QUESTION

Decay rate of the guided mode in an ultrathin symmetric slab: why linear in thickness, and why is TM weaker?

A flat film of thickness h and refractive index n₁ lies between two half-spaces of the same lower index n₂. I want the behaviour of its fundamental TE and TM modes when the film becomes very thin compared with the wavelength, so k₀h → 0 at fixed indices. How fast does the field decay into the cladding, and how does n_eff² − n₂² depend on h? Please start from Maxwell's equations, so that I can see where the two polarisations part ways. My example is a 20 nm alumina film in silica at a vacuum wavelength of 1310 nm.

ANSWER

Write Δ = n₁² − n₂², and let A ≃ B mean that A/B → 1 as k₀h → 0. The result is

γ_TE ≃ k₀² h Δ / 2
γ_TM ≃ (n₂²/n₁²) k₀² h Δ / 2

where γ is the decay rate of the field amplitude in the cladding. Since n_eff² − n₂² = (γ/k₀)², this difference scales as h² for both polarisations. The derivation follows.

1. Premises and conventions

The layers are lossless, isotropic and nonmagnetic, with real indices n₁ > n₂ > 0. The x axis is normal to the film, which fills |x| < h/2. The structure is unbounded along y and z.

Fields vary as exp(iβz − iωt), with β real and positive and no dependence on y. The vacuum wavenumber is k₀ = ω/c = 2π/λ, and n_eff = β/k₀. A guided mode is a nonzero solution that decays to zero as |x| → ∞.

Maxwell's curl equations are then

∇×E = iωμ₀H
∇×H = −iωε₀n²E

with n = n₁ in the film and n = n₂ outside it. The tangential components of E and H are continuous at x = ±h/2.

2. One scalar problem for both polarisations

TE: let E have the single component E_y = φ(x) exp(iβz − iωt). Leaving out the common exponential, the first curl equation gives

H_x = −βφ/(ωμ₀)
H_z = −iφ′/(ωμ₀)

The y component of the second curl equation is iβH_x − H_z′ = −iωε₀n²φ. Inserting H_x and H_z, and using k₀² = ω²μ₀ε₀, gives

φ″ = (β² − k₀²n²) φ

Continuity of E_y and H_z means that φ and φ′ are continuous.

TM: let H have the single component H_y = φ(x) exp(iβz − iωt). The second curl equation gives

E_x = βφ/(ωε₀n²)
E_z = iφ′/(ωε₀n²)

The y component of the first curl equation is iβE_x − E_z′ = iωμ₀φ. Inserting E_x and E_z gives the same equation for φ inside each layer. The interface conditions differ: continuity of H_y and E_z means that φ and φ′/n² are continuous.

Both cases are covered by a weight p that is constant in each layer:

TE: p = 1
TM: p = n²

In either case φ and φ′/p are continuous. Let p₁ and p₂ be the values in film and cladding, and define

ρ = p₂/p₁

so that ρ = 1 for TE and ρ = n₂²/n₁² for TM.

3. The field oscillates in the film and decays outside

In the cladding, φ″ = (β² − k₀²n₂²)φ has a decaying solution if and only if β > k₀n₂. The decay rate is

γ = √(β² − k₀²n₂²) > 0

To bound β from above, take φ real, which is allowed because the equation and the interface conditions are real. Multiply the equation by φ/p and integrate over all x. Integration by parts in each layer produces boundary terms φφ′/p. They cancel at the interfaces by continuity and vanish at infinity, leaving

−∫ (φ′)²/p dx = ∫ (β² − k₀²n²) φ²/p dx

The left side is negative, since a nonzero field that decays to zero cannot be constant. The bracket on the right must therefore be negative somewhere. It is positive in the cladding, so it is negative in the film, and

κ = √(k₀²n₁² − β²) > 0

is real. Adding the squares eliminates β:

κ² + γ² = k₀²Δ

4. Matching at the interfaces

For a given β, the decaying solution on the right is fixed up to a factor. It sets φ and φ′/p at x = h/2, and these two values determine φ everywhere else. The structure is unchanged by x → −x, so φ(−x) is a guided solution too and must be a multiple of φ(x). Applying the reflection twice shows that the multiple is +1 or −1. Each mode is even or odd.

Introduce the dimensionless quantities

u = (h/2)κ
w = (h/2)γ
V = (h/2)k₀√Δ

They obey u² + w² = V².

Even modes have φ = cos κx in the film and φ = cos u · exp[−γ(|x| − h/2)] outside. Continuity of φ is built in. Continuity of φ′/p at x = h/2 gives

(κ/p₁) sin u = (γ/p₂) cos u

If cos u were zero, sin u would have to vanish as well, which is impossible. Division by cos u is therefore allowed. Multiplying by p₂h/2 then gives

w = ρ u tan u

Odd modes have φ = sin κx in the film, and the same matching gives

(κ/p₁) cos u = −(γ/p₂) sin u

For 0 < u < π/2 the left side is positive and the right side negative. Since u < V, there is no odd mode when V < π/2.

5. There is one mode per polarisation for V < π/2

An even mode is a zero of

f(u) = ρ u tan u − √(V² − u²), with 0 < u < V

For V < π/2 the first term increases with u and the square root decreases, so f increases strictly. It starts at f(0) = −V < 0 and ends at f(V) = ρV tan V > 0. It has one zero, and w > 0 there. The thin film thus supports one TE and one TM guided mode, however small h is, as long as h > 0.

6. The thin-film limit

At fixed indices, k₀h → 0 implies V → 0. Because 0 < u < V, the quantity u also tends to zero. It remains to show that u/V → 1, which must not be assumed in advance.

From w = ρ u tan u and u < V,

0 < w/V < ρ tan V

The right side tends to zero, so w/V → 0. The relation u² + w² = V² then gives

u²/V² = 1 − (w/V)² → 1

Now write the mode condition as a product:

w/V² = ρ · (tan u / u) · (u²/V²)

Both factors after ρ tend to 1. Therefore

w/V² → ρ

To return to physical quantities, use γ = 2w/h and V² = k₀²h²Δ/4. This gives

γ ≃ ρ k₀² h (n₁² − n₂²) / 2

With ρ = 1 this is the TE result. With ρ = n₂²/n₁² it is the TM result. Dividing one by the other gives

γ_TM/γ_TE → n₂²/n₁²

7. What the limit says about n_eff

The definition of γ gives, before any approximation,

n_eff² − n₂² = γ²/k₀²

Inserting the limit yields

TE: n_eff² − n₂² ≃ k₀²h²Δ²/4
TM: n_eff² − n₂² ≃ (n₂⁴/n₁⁴) k₀²h²Δ²/4

Both scale as h², and the TM value is smaller by the factor n₂⁴/n₁⁴. Since n_eff² − n₂² = (n_eff − n₂)(n_eff + n₂) and n_eff → n₂, the index difference itself is

n_eff − n₂ ≃ ρ²k₀²h²Δ²/(8n₂)

In this limit, halving the thickness doubles the decay length 1/γ and divides n_eff − n₂ by four.

8. Where the TM factor comes from

Integrate (φ′/p)′ = −κ²φ/p₁ across the film. The left side becomes the difference of φ′/p between the two faces. By continuity it can be evaluated on the cladding sides, where the slopes are ∓γφ(h/2). Hence

2γ φ(h/2)/p₂ = (κ²/p₁) ∫ φ dx, integrated from −h/2 to h/2

For the even mode the integral equals (2/κ) sin u, which is hφ(h/2) · (tan u/u). In the thin-film limit it becomes hφ(h/2), while κ² ≃ k₀²Δ. Then

2γ/p₂ ≃ k₀²hΔ/p₁

For TE both weights are 1. For TM the film contributes with weight 1/n₁², while the slope outside carries 1/n₂². The ratio n₂²/n₁² is thus a consequence of the continuity of E_z, which is proportional to φ′/n².

9. The first correction

The size of the neglected terms follows from one more order. The mode condition gives w = ρ(u² + u⁴/3) + O(u⁶). Since w = ρV² + O(V⁴), the other relation gives u² = V² − ρ²V⁴ + O(V⁶). Substitution yields

w = ρV² [1 + (1/3 − ρ²)V² + O(V⁴)]

The relative correction to γ is therefore (1/3 − ρ²)V². For TE it equals −(2/3)V², so the leading formula overestimates γ_TE for sufficiently small V. For TM the sign depends on whether ρ² exceeds 1/3.

10. How much power travels in the film

The time-averaged power flow along z is ½ Re(E_xH_y* − E_yH_x*). With the fields of section 2 it is proportional to φ²/p, with the same prefactor in all layers for a given polarisation. Integration over the film and over both claddings gives

film: (h/2p₁) [1 + (sin u cos u)/u]
cladding: cos²u/(γp₂)

The ratio of film to cladding power is

ργh · [1 + (sin u cos u)/u] / (2 cos²u)

The factor after ργh tends to 1. Since γh = 2w → 0, the share F of the total power carried in the film obeys

F ≃ ργh ≃ ρ²k₀²h²Δ/2

This share also scales as h².

11. Numbers for the example

Take h = 20 nm and λ = 1310 nm. The indices are assumed model parameters: n₁ = 1.65 for the alumina film and n₂ = 1.45 for the silica. The results below belong to this model.

The inputs to the formulas are

k₀ = 2π/λ = 0.00480 nm⁻¹
Δ = n₁² − n₂² = 0.620
n₂²/n₁² = 0.772
V = (k₀h/2)√Δ = 0.0378

V lies below π/2, so there is one guided mode per polarisation. The thin-film formulas give:

Decay rate γ
TE: 1426 cm⁻¹
TM: 1101 cm⁻¹

Amplitude decay length 1/γ
TE: 7011 nm
TM: 9079 nm

n_eff² − n₂²
TE: 8.84 × 10⁻⁴
TM: 5.27 × 10⁻⁴

n_eff − n₂
TE: 3.05 × 10⁻⁴
TM: 1.82 × 10⁻⁴

Power share in the film
TE: 0.285 %
TM: 0.170 %

As a check, solve w = ρ u tan u together with u² + w² = V² numerically, without the thin-film limit. The decay rates are then 1425 cm⁻¹ for TE and 1101 cm⁻¹ for TM. Relative to these roots, the limiting formulas are too large by 0.095 % and 0.038 %, respectively.

Film thickness h is varied here at fixed λ = 1310 nm, n₁ = 1.65 and n₂ = 1.45, and the decay rate γ from the full mode condition is plotted with the thin-film formula for each polarisation. The full curves start along the straight lines of the limit and fall below them as the film gets thicker, TE more strongly than TM. The TM rate stays below the TE rate throughout.

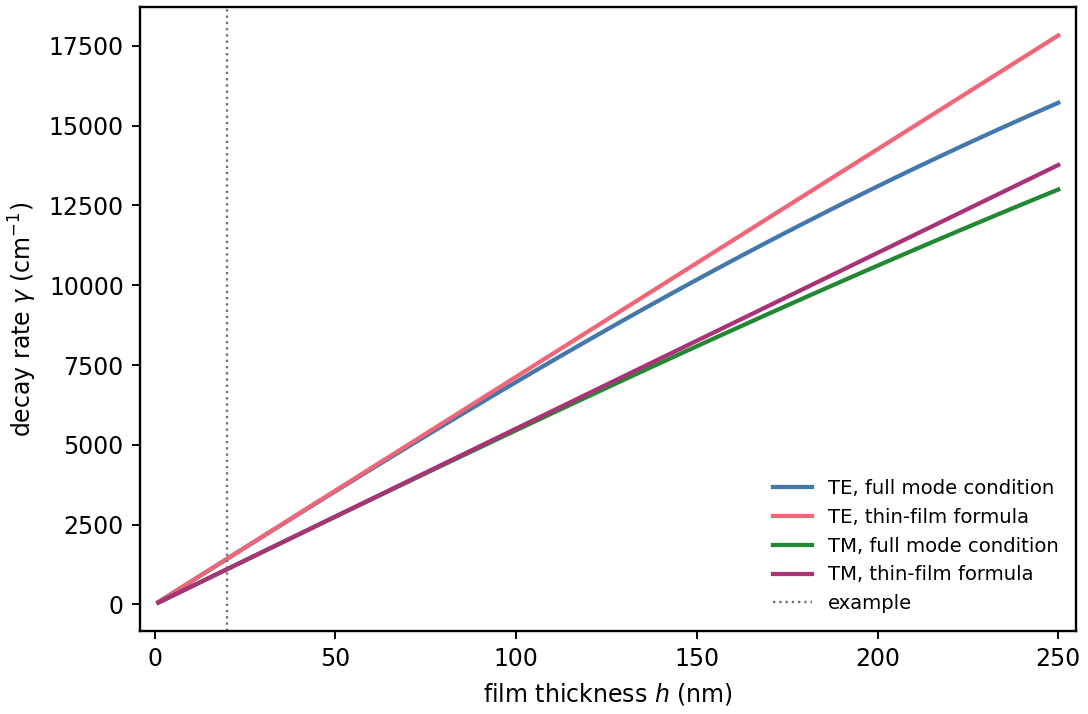

